# Channel footprint of a localised line of stored charge

## Premises and conventions

- Channel surface: plane $y=0$. Gate surface: plane $y=t$. Both are ideal conductors of unlimited lateral extent, held at fixed potentials.
- The inversion layer is a sheet of zero thickness. It supplies all the charge that the channel surface requires.
- The dielectric between the planes has one permittivity $\varepsilon$ and holds no other charge that changes.
- The stored charge is a straight line at $x=0$, $y=z$, with $0<z<t$, uniform along the third direction. Its charge per length is $\lambda$, of either sign.
- SI units. The footprint $f(x)$ is the channel charge per area induced by the line, divided by $-\lambda$. Its dimension is 1/length.

Abbreviations: $a=\pi z/t$, so $0<a<\pi$, and $u=\pi x/t$.

**Claim.**

$$f(x)=\frac{\sin(\pi z/t)}{2t\,[\cosh(\pi x/t)-\cos(\pi z/t)]},\qquad \int_{-\infty}^{\infty}f\,dx=1-\frac zt .$$

## 1. Separating the bias

Let the channel be at $V_c$ and the gate at $V_G$. Poisson's equation is linear, so write the potential as

$$\psi(x,y)=V_c+(V_G-V_c)\frac yt+\varphi(x,y).$$

The first two terms satisfy Laplace's equation and carry the plate potentials. What remains for $\varphi$ is

$$\varepsilon\nabla^2\varphi=-\lambda\,\delta(x)\,\delta(y-z),\qquad \varphi(x,0)=\varphi(x,t)=0,\qquad \varphi\to0\ \text{for}\ |x|\to\infty .$$

The bias terms give a uniform channel charge that does not depend on $\lambda$. The change caused by the line at fixed voltages therefore follows from $\varphi$ alone.

**Uniqueness.** The difference of two solutions is harmonic throughout the strip, because the sources cancel. It vanishes on both plates and tends to zero at large $|x|$. Apply the maximum principle to the rectangle $|x|\le L$ and let $L\to\infty$: the difference is zero. Any function that meets the conditions is thus the solution.

## 2. Solving for the potential

Put $\zeta=x+iy$ and map the strip by

$$w=e^{\pi\zeta/t}.$$

The argument of $w$ is $\pi y/t$, which runs from 0 to $\pi$. The strip therefore goes one-to-one onto the upper half-plane. The channel becomes the positive real axis, the gate the negative real axis, and the line goes to $w_0=e^{ia}$.

Try

$$\varphi=\frac{\lambda}{2\pi\varepsilon}\ln\left|\frac{w-w_0^*}{w-w_0}\right| .$$

Check each condition:

1. **Laplace's equation.** Inside the strip and away from the line, the quotient is analytic in $\zeta$ and nonzero, since $w_0^*$ lies in the lower half-plane. The logarithm of its modulus is harmonic.
2. **Plates.** For real $w$, $|w-w_0^*|=|w-w_0|$, hence $\varphi=0$.
3. **Large $|x|$.** For $w\to0$ the quotient tends to $w_0^*/w_0$, of modulus 1. For $|w|\to\infty$ it tends to 1. In both cases $\varphi\to0$, uniformly in $y$.
4. **Source.** Let $\zeta_0=iz$. Since $dw/d\zeta\neq0$ there, $w-w_0$ is proportional to $\zeta-\zeta_0$ to leading order. With $r=|\zeta-\zeta_0|$,

$$\varphi=-\frac{\lambda}{2\pi\varepsilon}\ln r+\text{regular terms}.$$

The radial field is $\lambda/(2\pi\varepsilon r)$ to leading order. Its flux through a small circle tends to $\lambda/\varepsilon$, as Gauss's law demands.

**Real form.** With $w=e^{u}e^{i\pi y/t}$,

$$|w-w_0|^2=e^{2u}+1-2e^{u}\cos\frac{\pi(y-z)}t=2e^{u}\left[\cosh u-\cos\frac{\pi(y-z)}t\right].$$

Replacing $w_0$ by $w_0^*$ changes $z$ to $-z$. The factors $2e^u$ cancel in the quotient, and the square root halves the logarithm:

$$\varphi=\frac{\lambda}{4\pi\varepsilon}\ln\frac{\cosh u-\cos[\pi(y+z)/t]}{\cosh u-\cos[\pi(y-z)/t]} .$$

## 3. Charge density on the channel

Differentiate at fixed $x$:

$$\frac{\partial\varphi}{\partial y}=\frac{\lambda}{4\varepsilon t}\left\{\frac{\sin[\pi(y+z)/t]}{\cosh u-\cos[\pi(y+z)/t]}-\frac{\sin[\pi(y-z)/t]}{\cosh u-\cos[\pi(y-z)/t]}\right\}.$$

At $y=0$ the sines are $\sin a$ and $-\sin a$, and both cosines are $\cos a$. The two terms add:

$$\left.\frac{\partial\varphi}{\partial y}\right|_{y=0}=\frac{\lambda\sin a}{2\varepsilon t\,(\cosh u-\cos a)} .$$

The normal from the channel into the dielectric is $+y$. The surface charge is $\varepsilon$ times the normal field:

$$\sigma_c=-\varepsilon\left.\frac{\partial\varphi}{\partial y}\right|_{y=0}=-\frac{\lambda\sin a}{2t\,(\cosh u-\cos a)} .$$

Dividing by $-\lambda$ gives the claimed $f(x)$. The permittivity has cancelled.

## 4. Charge in a window, and the total

Let $c=\cot(a/2)$, which is positive. Differentiate a trial antiderivative:

$$\frac{d}{du}\,2\arctan\left(c\tanh\frac u2\right)=\frac{c}{\cosh^2(u/2)+c^2\sinh^2(u/2)} .$$

Use $\cosh^2(u/2)=(\cosh u+1)/2$ and $\sinh^2(u/2)=(\cosh u-1)/2$. The denominator becomes

$$\frac{(1+c^2)\cosh u+1-c^2}{2}=\frac{\cosh u-\cos a}{2\sin^2(a/2)},$$

because $1+c^2=1/\sin^2(a/2)$ and $1-c^2=-\cos a/\sin^2(a/2)$. The derivative is therefore

$$\frac{2\sin(a/2)\cos(a/2)}{\cosh u-\cos a}=\frac{\sin a}{\cosh u-\cos a} .$$

Since $f$ is even and $dx=(t/\pi)\,du$, the fraction induced within $|x|\le X$ is

$$P(X)=\frac1\pi\int_0^{\pi X/t}\frac{\sin a}{\cosh u-\cos a}\,du=\frac2\pi\arctan\left[\cot\frac{\pi z}{2t}\,\tanh\frac{\pi X}{2t}\right].$$

For $X\to\infty$ the hyperbolic tangent tends to 1. As $a/2$ lies between 0 and $\pi/2$, $\arctan\cot(a/2)=\pi/2-a/2$. Hence

$$P(\infty)=1-\frac a\pi=1-\frac zt ,$$

which completes the proof of the claim.

**Balance with the gate.** At $y=t$ the normal into the dielectric is $-y$, so $\sigma_g=+\varepsilon\,\partial\varphi/\partial y$. The sines are now $-\sin a$ and $\sin a$, and both cosines are $-\cos a$:

$$\sigma_g=-\frac{\lambda\sin a}{2t\,(\cosh u+\cos a)} .$$

This is the channel result with $a$ replaced by $\pi-a$. Its total is $-\lambda z/t$. Channel and gate together carry $-\lambda$.

## 5. Peak, width and distant gate

**Peak.** $\cosh u$ is smallest at $u=0$, so $f$ is largest directly below the line:

$$f(0)=\frac{\sin a}{2t(1-\cos a)}=\frac{1}{2t}\cot\frac{\pi z}{2t} .$$

**Full width at half maximum.** Half the peak requires $\cosh u-\cos a=2(1-\cos a)$. Solving for the two values $\pm x$ gives

$$W=\frac{2t}{\pi}\,\operatorname{arcosh}\left(2-\cos\frac{\pi z}{t}\right).$$

**Distant gate.** Let $t\to\infty$ at fixed $x$ and $z$. To leading order $\sin a=\pi z/t$ and $\cosh u-\cos a=\pi^2(x^2+z^2)/(2t^2)$. Then

$$f(x)\to\frac{z}{\pi(x^2+z^2)},$$

a Lorentzian of full width $2z$.

The footprint rises towards the Lorentzian, at its peak and in its tails, as the gate moves away. The curves show $f(x)$ for three thicknesses $t$ and the distant-gate limit, with the line held at $z=$ 8 nm.

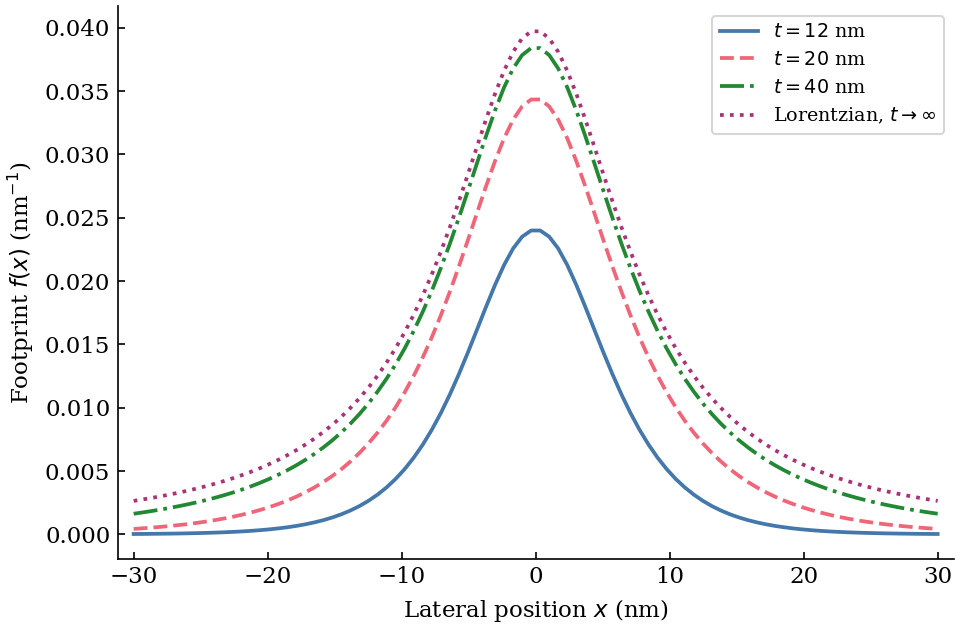

## 6. Numerical illustration

**Model.** An inverted n-channel polysilicon film lies under a stack of total thickness $t=$ 20 nm, treated as one uniform dielectric. Electrons are stored along a line at $z=$ 8 nm. Two parameters are assumed: a stored line density $N_\ell=$ 10⁶ cm$^{-1}$, and a uniform inversion density $n_0=$ 2 × 10¹² cm$^{-2}$ before storage, at the same fixed voltages.

**Footprint.**

| Quantity | Value |
|---|---|
| Fraction induced in the channel, $1-z/t$ | 0.600 |
| Fraction induced in the gate, $z/t$ | 0.400 |
| Peak $f(0)$ | 0.0344 nm$^{-1}$ |
| Full width at half maximum $W$ | 14.2 nm |
| Fraction of the stored charge induced within $\lvert x\rvert\le z$ | 0.416 |
| The same as a part of the channel's total | 0.694 |

**Effect on the inversion layer.** Here $\lambda=-qN_\ell$, with $q$ the elementary charge. The induced channel charge is positive and appears as missing electrons:

$$n(x)=n_0-N_\ell f(x).$$

Directly below the line the deficit is 3.44 × 10¹¹ cm$^{-2}$, which leaves 1.66 × 10¹² cm$^{-2}$. This minimum is positive, so the model's inversion layer can supply the required charge at every $x$. Summed over $x$, the channel loses 0.0600 electrons per nanometre of line.